\section*{Scales of one Morse bond}

A particle of reduced mass $\mu$ moves on the whole $x$ axis with the Hamiltonian
\begin{equation}
H=-\frac{\hbar^2}{2\mu}\frac{d^2}{dx^2}+D\left(e^{-2ax}-2e^{-ax}\right),
\end{equation}
so energies are measured from dissociation. The four positive constants $\hbar,\mu,D,a$ contain three independent dimensions and leave one dimensionless group. We use the length $1/a$ together with
\begin{equation}
\varepsilon=\frac{\hbar^2a^2}{2\mu},\qquad \nu=\frac{2\sqrt{2\mu D}}{\hbar a}.
\end{equation}
The harmonic frequency $\omega=a\sqrt{2D/\mu}$ and the depth then obey $\hbar\omega=\nu\varepsilon$ and $D=\nu^2\varepsilon/4$. In scaled variables a deep well, a heavy mass and a long range are the same limit, $\nu\to\infty$.

With $y=\nu e^{-ax}$ we have $H/\varepsilon=-(y\,d/dy)^2+y^2/4-\nu y/2$. Inserting $y^se^{-y/2}L(y)$ at energy $-\varepsilon s^2$ gives Laguerre's equation $yL''+(2s+1-y)L'+nL=0$, with
\begin{equation}
s=j-n,\qquad j=\frac{\nu-1}{2}.
\end{equation}
Normalisability requires $n=0,1,2,\dots$ and $s>0$. The bound states, normalised in $x$, and their energies are
\begin{equation}
\psi_n=A_n\,y^se^{-y/2}L_n^{2s}(y),\qquad A_n=\sqrt{\frac{2as\,n!}{\Gamma(\nu-n)}},\qquad E_n=-\varepsilon(j-n)^2 .
\end{equation}

\section*{The ladder at fixed $\nu$}

A step in $n$ at fixed $\nu$ shifts the upper index $\alpha=2s$ by two. For $L=L_n^\alpha$, with $L_{-1}^{\alpha}=0$, the Laguerre recurrences that do this are
\begin{equation}
\begin{aligned}
(\alpha+1)L'+nL&=-y\,L_{n-1}^{\alpha+2},\\
(\alpha-1)(yL'+\alpha L)-(n+\alpha)yL&=(n+1)(n+\alpha)L_{n+1}^{\alpha-2}.
\end{aligned}
\end{equation}
Their left sides arise when the following operators act on $\psi_n$, where $s$ takes its value in the state acted upon:
\begin{equation}
\begin{aligned}
K_-&=-\sqrt{\frac{s+1}{s}}\left[(2s+1)\left(\frac{d}{dy}-\frac{s}{y}\right)+\frac{\nu}{2}\right],\\
K_+&=\sqrt{\frac{s-1}{s}}\left[(2s-1)\left(\frac{d}{dy}+\frac{s}{y}\right)-\frac{\nu}{2}\right].
\end{aligned}
\end{equation}
Using $A_n/A_{n-1}=\sqrt{n(\nu-n)s/(s+1)}$ we obtain
\begin{equation}\label{eq:ladder}
K_-\psi_n=\sqrt{n(\nu-n)}\,\psi_{n-1},\qquad K_+\psi_n=\sqrt{(n+1)(\nu-n-1)}\,\psi_{n+1}.
\end{equation}
Define $K_0\psi_n=(n-j)\psi_n$. Since $n(\nu-n)-(n+1)(\nu-n-1)=2(n-j)$,
\begin{equation}
[K_+,K_-]=2K_0,\qquad [K_0,K_\pm]=\pm K_\pm,\qquad H=-\varepsilon K_0^2 .
\end{equation}
The relations containing $K_+$ require $s>1$, so that $\psi_{n+1}$ is bound; this excludes the highest level. For integer $\nu$, Eq.~\eqref{eq:ladder} gives the su(2) matrix elements of a spin $j$ with projection $m=n-j$, because $n(\nu-n)=(j+m)(j-m+1)$. The bound states have $m<0$ and supply at most half of that multiplet.

\section*{Large $\nu$: bosons}

Put $b=K_-/\sqrt\nu$ and $b^\dagger=K_+/\sqrt\nu$. Then
\begin{equation}\label{eq:boson}
\begin{aligned}
b\,\psi_n&=\sqrt n\left[1-\frac{n}{2\nu}+O\!\left(\frac{n^2}{\nu^2}\right)\right]\psi_{n-1},\\
[b,b^\dagger]\,\psi_n&=\left(1-\frac{2n+1}{\nu}\right)\psi_n=\sqrt{\frac{-E_n}{D}}\;\psi_n .
\end{aligned}
\end{equation}
As $\nu\to\infty$ at fixed $n$ these become boson relations. At fixed $n/\nu$ the commutator tends to $1-2n/\nu$ instead. We place the crossover where it equals $1/2$, at
\begin{equation}
n_\times=\frac{\nu}{4}-\frac12 ,
\end{equation}
which corresponds to the energy $-D/4$ for every $\nu$.

\section*{Small $\nu$ and the top of the ladder}

Level $n$ exists for $\nu>2n+1$, and its binding energy $\varepsilon(\nu-2n-1)^2/4$ vanishes quadratically at that threshold. There is no bound state for $\nu\le1$, and a ladder step needs $\nu>3$. At large $x$ the state decays as $e^{-asx}$. Its decay length $1/(as)$ therefore reaches the range $1/a$ when $s\le1$, the condition under which $K_+$ has no bound state to reach.

In the ground state $y$ has the density $y^{\nu-2}e^{-y}/\Gamma(\nu-1)$. Since $ax=\ln\nu-\ln y$, the variance $\sigma^2$ of $x$ is given by the trigamma function $\Psi_1(z)=d^2\ln\Gamma(z)/dz^2$:
\begin{equation}
a^2\sigma^2=\Psi_1(\nu-1)=
\begin{cases}
(\nu-1)^{-2}+\pi^2/6+O(\nu-1), & \nu\to1,\\
\nu^{-1}+\tfrac32\nu^{-2}+O(\nu^{-3}), & \nu\to\infty .
\end{cases}
\end{equation}
The leading large-$\nu$ term is the harmonic result $\sigma^2=\hbar/(2\mu\omega)$. The crossover $\sigma=1/a$ lies at $\nu$ = 2.43.

\section*{Two coupled bonds}

We define a model of two identical bonds, without bending or rotation, by
\begin{equation}
H_{\rm pair}=H_1+H_2-J\left(b_1^\dagger b_2+b_2^\dagger b_1\right),\qquad J>0 .
\end{equation}
It adds one dimensionless group, $J/\varepsilon$, and conserves $N=n_1+n_2$. We take $N<j$, so that every state $|n_1,n_2\rangle$ of a block is bound. The matrix elements are
\begin{equation}\label{eq:block}
\begin{aligned}
\langle n_1,n_2|H_{\rm pair}|n_1,n_2\rangle&=-2\varepsilon\left(j-\frac N2\right)^2-\frac{\varepsilon}{2}(n_1-n_2)^2,\\
\langle n_1+1,n_2-1|H_{\rm pair}|n_1,n_2\rangle&=-\frac{J}{\nu}\sqrt{(n_1+1)(\nu-n_1-1)\,n_2(\nu-n_2)} .
\end{aligned}
\end{equation}
Let $\Delta_N$ be the gap between the two lowest levels of block $N$.

\subsection*{Weak coupling: local modes}

At $J=0$ the lowest states, $|N,0\rangle$ and $|0,N\rangle$, are degenerate. They are first connected in order $N$, through the states $|N-k,k\rangle$, which lie higher by $2\varepsilon k(N-k)$. The $N$ couplings along this path have a product of magnitude $J^NN!\prod_{k=1}^N(1-k/\nu)$, and the $N-1$ denominators multiply to $(2\varepsilon)^{N-1}[(N-1)!]^2$. The gap is twice the quotient:
\begin{equation}\label{eq:weak}
\Delta_N\simeq\frac{4\varepsilon N}{(N-1)!}\left(\frac{J}{2\varepsilon}\right)^{N}\prod_{k=1}^{N}\left(1-\frac{k}{\nu}\right).
\end{equation}
The phase $(-1)^{n_1}$ reverses the sign of $J$ without changing the spectrum, so the relative correction is $O(J^2/\varepsilon^2)$.

\subsection*{Strong coupling: normal modes}

For $\nu\gg N$ the off-diagonal element in Eq.~\eqref{eq:block} is $-J_N\sqrt{(n_1+1)n_2}+O(J/\nu^2)$, with
\begin{equation}
J_N=J\left(1-\frac{N+1}{2\nu}\right).
\end{equation}
The square root is the raising element of a second spin, of size $S=N/2$, with $S_z=(n_1-n_2)/2$. Up to a constant the block is then $-2J_NS_x-2\varepsilon S_z^2$. For $J\gg N\varepsilon$ we start from eigenstates of $S_x$ with eigenvalue $M$, in which $\langle S_z^2\rangle=[S(S+1)-M^2]/2$. First-order perturbation theory for $M=S$ and $M=S-1$ gives
\begin{equation}
\Delta_N\simeq2J_N-(N-1)\varepsilon .
\end{equation}
We place the crossover where the correction equals the leading term. To leading order in $1/\nu$ this is
\begin{equation}
N_\times=1+\frac{2J}{\varepsilon}=1+\frac{4\mu J}{\hbar^2a^2}.
\end{equation}
Blocks above $N_\times$ lie on the local-mode side. At fixed $J$, deepening the well raises $n_\times$ and leaves $N_\times$ unchanged, so the boson limit does not by itself produce normal modes.

\subsection*{The whole crossover for $N=2$}

The antisymmetric combination of $|2,0\rangle$ and $|0,2\rangle$ is uncoupled. The symmetric one couples to $|1,1\rangle$, which lies $2\varepsilon$ higher, with the element $-g\varepsilon$. Diagonalising this pair gives
\begin{equation}
\Delta_2=\varepsilon\left(\sqrt{1+g^2}-1\right),\qquad g=\frac{2J}{\varepsilon}\sqrt{\left(1-\frac1\nu\right)\left(1-\frac2\nu\right)} .
\end{equation}
For small $g$, $\Delta_2/\varepsilon=g^2/2-g^4/8+\dots$, whose first term is Eq.~\eqref{eq:weak}. For large $g$, $\Delta_2/\varepsilon=g-1+1/(2g)+\dots$. The crossover $g=1$ coincides with $N_\times=2$ as $\nu\to\infty$.

\section*{Numbers for two OH bonds}

We model the two OH bonds of the process gas H$_2$O with the masses 1.008 amu and 15.999 amu, which give $\mu$ = 0.948 amu. The assumed parameters are $D$ = 5.5 eV, $a$ = 2.2~\AA$^{-1}$ and $J/hc$ = 50 cm$^{-1}$. All results below belong to this model.

The scales are $\varepsilon/hc$ = 86.0 cm$^{-1}$, $\hbar\omega/hc$ = 3907 cm$^{-1}$ and $\nu$ = 45.4, so each bond has 23 bound levels. The ground state is on the large-$\nu$ side, with $a\sigma$ = 0.151 and a commutator in Eq.~\eqref{eq:boson} of 0.978. The highest level has $s$ = 0.21 and a decay length of 2.2~\AA.

The coupling ratio is $J/\varepsilon$ = 0.581, giving $g$ = 1.12 and $N_\times$ = 2.16. The table compares the gap from diagonalising Eq.~\eqref{eq:block} with the weak-coupling term.

\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & $\Delta_N/hc$ (cm$^{-1}$) & Eq.~\eqref{eq:weak} (cm$^{-1}$) & weak-coupling term$/\Delta_N$\\
\hline
1 & 97.8 & 97.8 & 1.00\\
2 & 43.4 & 54.3 & 1.25\\
3 & 9.98 & 11.1 & 1.11\\
4 & 1.24 & 1.30 & 1.05\\
5 & 0.102 & 0.105 & 1.03\\
\hline
\end{tabular}
\end{center}

For $N=1$ there are no intermediate states, and both columns equal $2J(1-1/\nu)/hc$. The weak-coupling term overestimates the gap most at $N=2$, the block nearest $N_\times$, and the ratio falls toward 1 from there to $N=5$. The single-bond crossover lies higher, at $n_\times$ = 10.9. The blocks $N=3$ to $5$ are therefore on the local-mode side of the pair crossover while each bond is still on the boson side of its own.

The gaps fan out as $J^N$ on the local-mode side and draw together near $2J$ on the normal-mode side, which a higher block reaches only at a stronger coupling. The curves show $\Delta_N/hc$ from diagonalising Eq.~\eqref{eq:block} for $N=1$ to $5$ as $J$ is varied at fixed $\nu$ = 45.4 and $\varepsilon/hc$ = 86.0 cm$^{-1}$. The vertical line marks the assumed $J/hc$ = 50 cm$^{-1}$, where they take the values in the table.

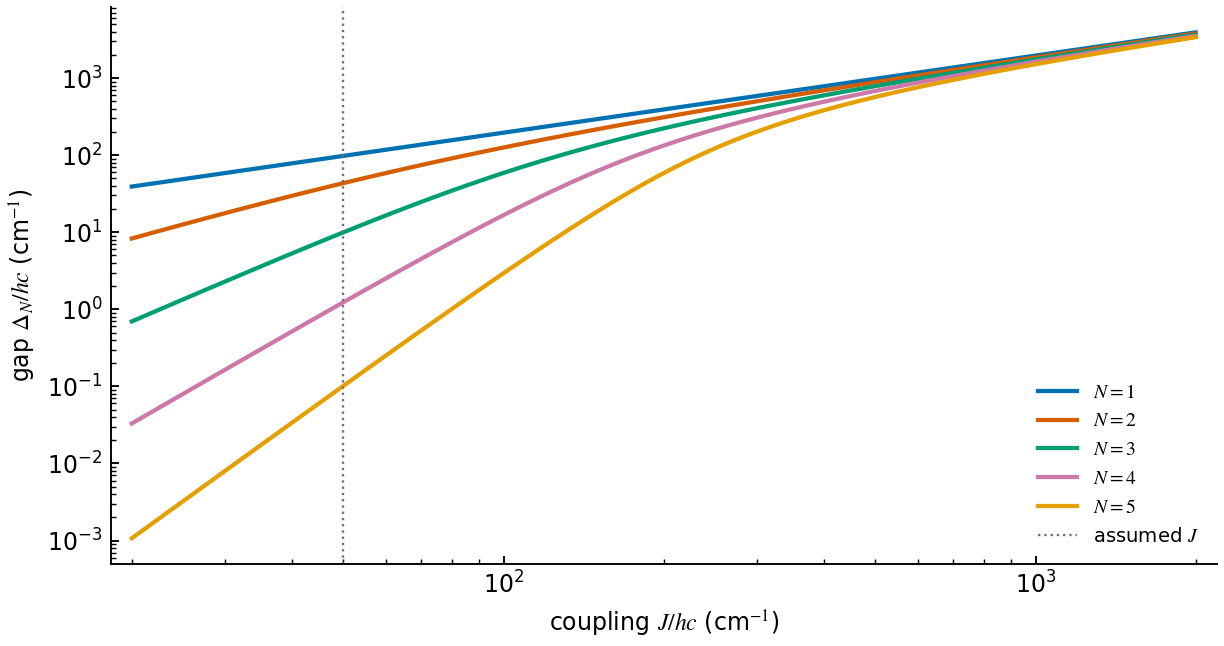

